# Saturation exposure of a deep hole in the modification step

A round hole of open diameter $d$ and depth $L$ is exposed to a gas that modifies its surface in a self-limiting way. The aspect ratio is $a=L/d$. This tutorial derives the fluence that must be offered at the mouth before the side wall and the floor are both saturated. The gas in the illustration is SF$_4$, and the surface is the hafnia lining of a capacitor hole.

## Quantities and premises

The depth coordinate $z$ starts at the mouth and points into the hole. Apart from the density $N_\mathrm{F}$ of fluorine atoms, all surface densities and fluxes count molecules of the reactant.

- $\Phi$ is the number of molecules that strike the plane of the mouth from outside, per area and time.
- $F=\int\Phi\,dt$ is the fluence at the mouth, in molecules per area.
- $K$ is the number of reactant molecules that a surface takes up per area until it is saturated. If saturation needs $N_\mathrm{F}$ fluorine atoms per area and each molecule delivers $g$ of them, then $K=N_\mathrm{F}/g$.

The derivation uses these premises.

1. **Molecular flow.** Molecules in the hole collide with its surface and not with each other. Reaction products therefore do not impede the reactant in flight. They are also taken to leave without occupying or restoring sites.
2. **Unit sticking until saturation.** A surface element takes up every molecule that strikes it until it holds $K$ molecules per area. After that it takes up none.
3. **Diffuse re-emission.** A saturated wall sends each arriving molecule back at once, with the cosine distribution of directions and no memory of the incoming direction.
4. **Sharp front.** The wall is saturated from the mouth down to a depth $x$ and bare below it. Molecules that pass the front are assigned to the bare ring directly at the front. The floor fills after the wall is complete.
5. **Quasi-steady flow.** At each front position the flow has its steady profile, and the gas stored in the hole is left out of the balance.
6. **Fixed geometry.** The diameter and depth do not change during the step, and $K$ is the same on wall and floor.

Two end conditions and the use of the diffusion law up to both ends complete the transport model. They are stated where they are used.

## Step 1: The flow along a saturated wall

Let $\nu(z)$ be the number of molecules that the saturated wall emits per area and time at depth $z$. By the cosine law, the emitted radiance, which is the flux per solid angle and per area normal to the direction, is $\nu/\pi$. In molecular flow it is conserved along a straight path.

Consider a point in the cross-section at depth $z$, and a molecule that passes it at an angle $\theta$ to the $z$ axis. Trace its path back to the wall. If the traced path has length $s$ when projected onto the cross-section, the molecule left the wall at depth

$$z'=z-s\cot\theta .$$

The projected length $s$ depends on the position of the point and on the azimuth $\varphi$, but not on $\theta$. The net current into the hole through the cross-section is

$$I=\int dA\int_0^{2\pi}d\varphi\int_0^{\pi}d\theta\,\sin\theta\cos\theta\,\frac{\nu(z')}{\pi}.$$

Take a linear profile, $\nu(z')=\nu(z)-\nu' s\cot\theta$, with constant slope $\nu'=d\nu/dz$. This profile satisfies the steady wall balance away from the ends. For each path that reaches a wall element from a distance above it, there is a mirror path from the same distance below it. The two deviations from $\nu(z)$ cancel, so the element receives $\nu(z)$ and emits $\nu(z)$.

The constant part of the profile contributes nothing to $I$, because $\int_0^\pi\sin\theta\cos\theta\,d\theta=0$. In the other part, $\sin\theta\cos\theta\cot\theta=\cos^2\theta$, and

$$\int_0^\pi\cos^2\theta\,d\theta=\frac{\pi}{2}.$$

Therefore

$$I=-\frac{\nu'}{2}\int dA\int_0^{2\pi}s\,d\varphi .$$

The remaining integral is geometric. Let $R=d/2$. For a fixed azimuth, cut the circle into chords parallel to the projected direction. A chord at distance $y$ from the centre has length $c=2\sqrt{R^2-y^2}$. Along it $s$ runs from $0$ to $c$, so the integral of $s$ along the chord is $c^2/2=2(R^2-y^2)$. Integration over all chords gives

$$\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{8R^3}{3}.$$

This value is the same for every azimuth. The factor $2\pi$ from the azimuth then gives

$$\int dA\int_0^{2\pi}s\,d\varphi=\frac{16\pi R^3}{3}=\frac{2\pi d^3}{3}.$$

The current is thus $I=-\pi d^3\nu'/3$. Division by the cross-section $\pi d^2/4$ gives the net current density

$$J=-\frac{4d}{3}\,\frac{d\nu}{dz}.$$

This is Knudsen diffusion, written in terms of the wall emission rate. With the gas density $n$ and the mean speed $\bar v$, the relation $\nu=n\bar v/4$ turns it into $J=-(d\bar v/3)\,dn/dz$.

## Step 2: The transmission to the front

The saturated part of the hole has length $x$. No molecule is lost along it, so $J$ is constant from the mouth to the front. The model applies the diffusion law of Step 1 up to both ends, which makes the profile of $\nu$ linear.

**End condition at the front.** Bare sites take up what reaches them and send nothing back. The model expresses this by $\nu(x)=0$.

**End condition at the mouth.** The flux $\Phi$ enters, and the model sets the flux that leaves equal to the wall emission rate $\nu(0)$. The net current density is then

$$J=\Phi-\nu(0).$$

The linear profile between the two ends gives a second expression for the same current density:

$$J=\frac{4d}{3}\,\frac{\nu(0)}{x}.$$

From the second expression, $\nu(0)=3xJ/(4d)$. Insertion into the first gives

$$J\left(1+\frac{3x}{4d}\right)=\Phi .$$

The transmission, defined as the fraction of the entering molecules that reaches the front, is

$$W(x)=\frac{J}{\Phi}=\frac{1}{1+\dfrac{3x}{4d}} .$$

The two terms in the denominator act as resistances in series. The 1 belongs to the mouth and $3x/(4d)$ to the saturated wall. At $x=0$ the transmission is 1, as it must be when bare surface begins at the mouth.

## Step 3: Saturation of the wall

During a time $dt$ the number of molecules that arrive at the front is

$$\Phi\,W(x)\,\frac{\pi d^2}{4}\,dt .$$

They saturate a ring of height $dx$ and area $\pi d\,dx$, which needs $K\pi d\,dx$ molecules. With $dF=\Phi\,dt$, the balance reads

$$W(x)\,\frac{\pi d^2}{4}\,dF=K\pi d\,dx .$$

Solved for the fluence, it becomes

$$dF=\frac{4}{d}\,K\left(1+\frac{3x}{4d}\right)dx .$$

The pressure may vary during the step, since the balance contains the fluence and not the time. Integration from the mouth to depth $x$ gives

$$F(x)=K\left[\frac{4x}{d}+\frac{3}{2}\left(\frac{x}{d}\right)^2\right].$$

At $x=L$ the whole wall is saturated, and the fluence spent is

$$F_\mathrm{wall}=K\left(4a+\frac{3a^2}{2}\right).$$

The front position follows from the quadratic equation for $x/d$. Its positive root is

$$\frac{x}{d}=\frac{-4+\sqrt{16+6F/K}}{3},\qquad 0\le F\le F_\mathrm{wall}.$$

## Step 4: Saturation of the floor

After the wall is complete, the floor is the remaining bare surface. Molecules reach it through a saturated tube of length $L$, with transmission $W(L)=1/(1+3a/4)$. The floor has area $\pi d^2/4$ and needs $K\pi d^2/4$ molecules. The additional fluence $F_\mathrm{floor}$ therefore satisfies

$$W(L)\,\frac{\pi d^2}{4}\,F_\mathrm{floor}=K\,\frac{\pi d^2}{4},$$

and hence

$$F_\mathrm{floor}=K\left(1+\frac{3a}{4}\right).$$

## Result

The sum of the two contributions has the linear coefficient $4+3/4=19/4$:

$$\boxed{F_\mathrm{sat}=K\left(1+\frac{19}{4}\,a+\frac{3}{2}\,a^2\right)}$$

It holds under the six premises, the two end conditions and the use of the diffusion law up to both ends. At fixed $K$ the result depends on the ratio $L/d$ and not on $L$ and $d$ separately. Each term can be traced to its origin:

| Term in $F_\mathrm{sat}/K$ | Origin |
|---|---|
| $1$ | area of the floor, divided by the area of the mouth |
| $4a$ | area of the wall, divided by the area of the mouth |
| $3a/4$ | resistance of the wall during saturation of the floor |
| $3a^2/2$ | resistance of the wall during saturation of the wall |

For $a\to\infty$ the ratio $F_\mathrm{sat}/(Ka^2)$ tends to $3/2$. The exposure of a very deep hole thus grows with the square of its aspect ratio, although its surface area per area of the mouth grows linearly with $a$.

The plot below shows $F_\mathrm{sat}/K$ against the aspect ratio on logarithmic axes, together with the surface area per area of the mouth, $1+4a$, and the deep-hole limit $3a^2/2$. As $a$ grows, the required fluence pulls away from the area curve and approaches the quadratic limit from above.

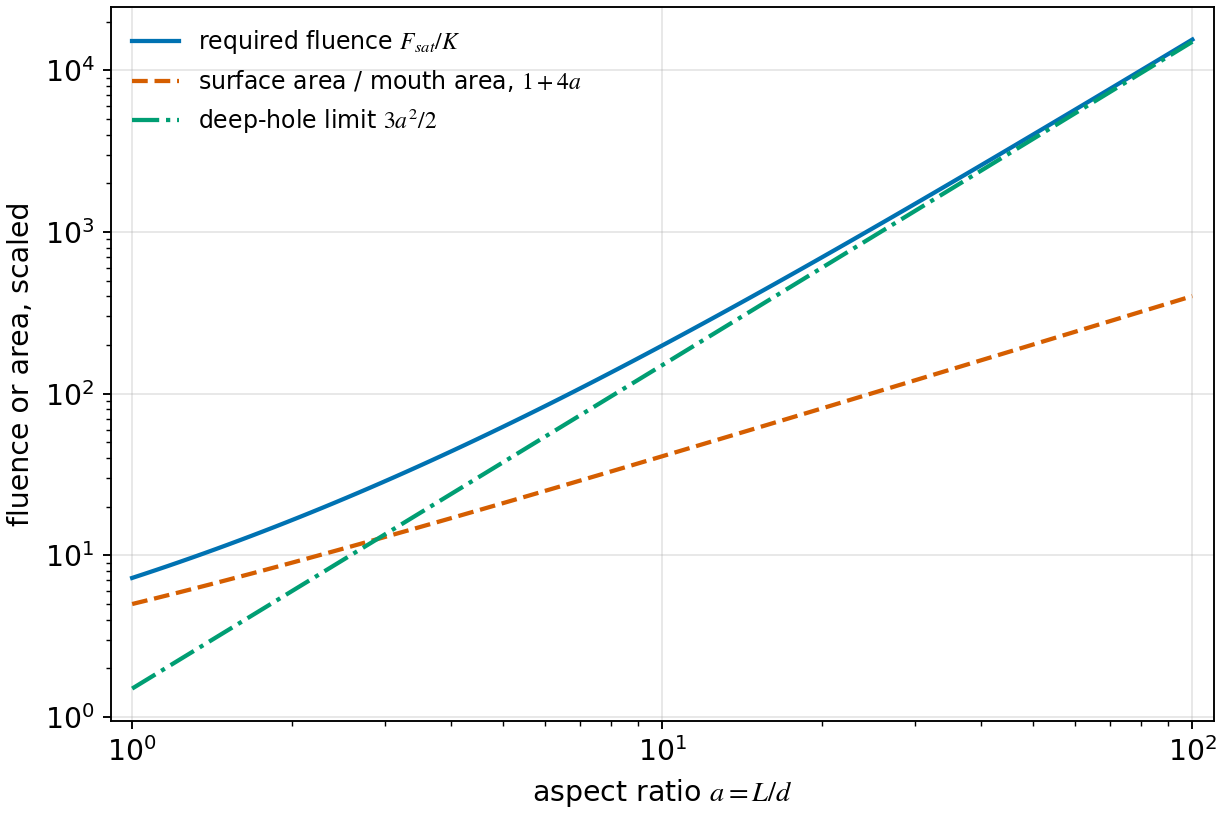

## Three consequences for a process step

**Use of the reactant.** The surface takes up $K(1+4a)$ molecules per area of the mouth, while $F_\mathrm{sat}$ molecules per area enter. The fraction used is

$$\eta=\frac{1+4a}{1+\frac{19}{4}a+\frac{3}{2}a^2}.$$

In the quasi-steady balance the fraction $1-\eta$ leaves again through the mouth.

**Sensitivity to the diameter.** A lining narrows the hole and so raises $a$. At fixed $L$ and $K$, a small relative change of the diameter changes the fluence by

$$\frac{dF_\mathrm{sat}}{F_\mathrm{sat}}=-q\,\frac{dd}{d},\qquad q=\frac{a}{F_\mathrm{sat}}\frac{dF_\mathrm{sat}}{da}=\frac{\frac{19}{4}a+3a^2}{1+\frac{19}{4}a+\frac{3}{2}a^2}.$$

The numerator is smaller than twice the denominator by $2+19a/4$. The exponent $q$ is therefore below 2, and it tends to 2 for $a\to\infty$. The diameter to be used in $a$ is the open diameter inside the lining.

**Pressure and time.** For a gas of density $n_0$, molecular mass $m$ and temperature $T$ above the mouth, the Maxwell distribution of the velocity component $u$ normal to the mouth gives

$$\Phi=n_0\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_\mathrm{B}T}}\;e^{-mu^2/(2k_\mathrm{B}T)}\,du=n_0\sqrt{\frac{k_\mathrm{B}T}{2\pi m}} .$$

With the ideal gas law $p=n_0k_\mathrm{B}T$ for the partial pressure $p$ of the reactant, this becomes

$$\Phi=\frac{p}{\sqrt{2\pi mk_\mathrm{B}T}} .$$

At constant $p$ and $T$, the fluence is $F=\Phi t$. The saturation exposure, as a product of pressure and time, is

$$p\,t_\mathrm{sat}=K\sqrt{2\pi mk_\mathrm{B}T}\left(1+\frac{19}{4}a+\frac{3}{2}a^2\right).$$

## Numerical illustration: SF$_4$ in a hafnia-lined capacitor hole

The hole has an aspect ratio of 40 and an open diameter of 50 nm inside its hafnia lining, so its depth is 2 µm. The partial pressure of SF$_4$ at the mouth is 10 Pa, the gas and the surface are at 520 K, and the molecular mass is 108.05 amu. The saturation uptake is an assumed model parameter, $K=$ 5 × 10¹⁴ molecules per cm$^2$. Unit sticking until saturation is also an assumption of the model. The times below are therefore results of the model and not measured properties of hafnia.

**Check of molecular flow.** With an assumed collision diameter $\sigma=$ 0.5 nm, the mean free path of a hard-sphere gas at the pressure of the mouth is

$$\lambda=\frac{k_\mathrm{B}T}{\sqrt2\,\pi\sigma^2p},$$

which is 646 µm. It is longer than both the diameter and the depth of the hole.

**Check of the stored gas.** Since $\nu\le\Phi$, the gas density in the hole does not exceed $n_0=p/(k_\mathrm{B}T)$. The gas stored in the hole is then at most $n_0\pi d^2L/4$ molecules, while the wall takes up $K\pi dL$. Their ratio is at most $(n_0/K)(d/4)=$ 3.5 × 10⁻⁶. This supports leaving the stored gas out of the balance.

**Fluence.** The factor in the boxed result is

$$\frac{F_\mathrm{sat}}{K}=1+\frac{19}{4}a+\frac32a^2,$$

with the value 2591. The required fluence is 1.30 × 10¹⁸ molecules per cm$^2$ of the mouth. A flat surface with the same $K$ and unit sticking would need the fluence $K$.

**Exposure and time.** The flux at the mouth is 1.11 × 10¹⁹ molecules per cm$^2$ and second. The saturation exposure is 1.17 Pa s, and the saturation time is 117 ms. The advance of the front follows from $t=F(x)/\Phi$:

| State of the hole | Time (ms) |
|---|---|
| wall saturated to $L/4$ | 8.55 |
| wall saturated to $L/2$ | 30.6 |
| wall saturated to $3L/4$ | 66.1 |
| whole wall saturated | 115 |
| wall and floor saturated | 117 |

If the step is stopped at half the saturation time, the front stands at 1.40 µm, which is 70.2 percent of the depth. The wall below it and the floor are then still unmodified in the sharp-front model.

**Use and sensitivity.** Of the SF$_4$ molecules that enter the mouth, the surface takes up 6.21 percent. The exponent is $q=$ 1.93, so to first order a diameter smaller by 1 percent at the same depth raises the required exposure by 1.93 percent.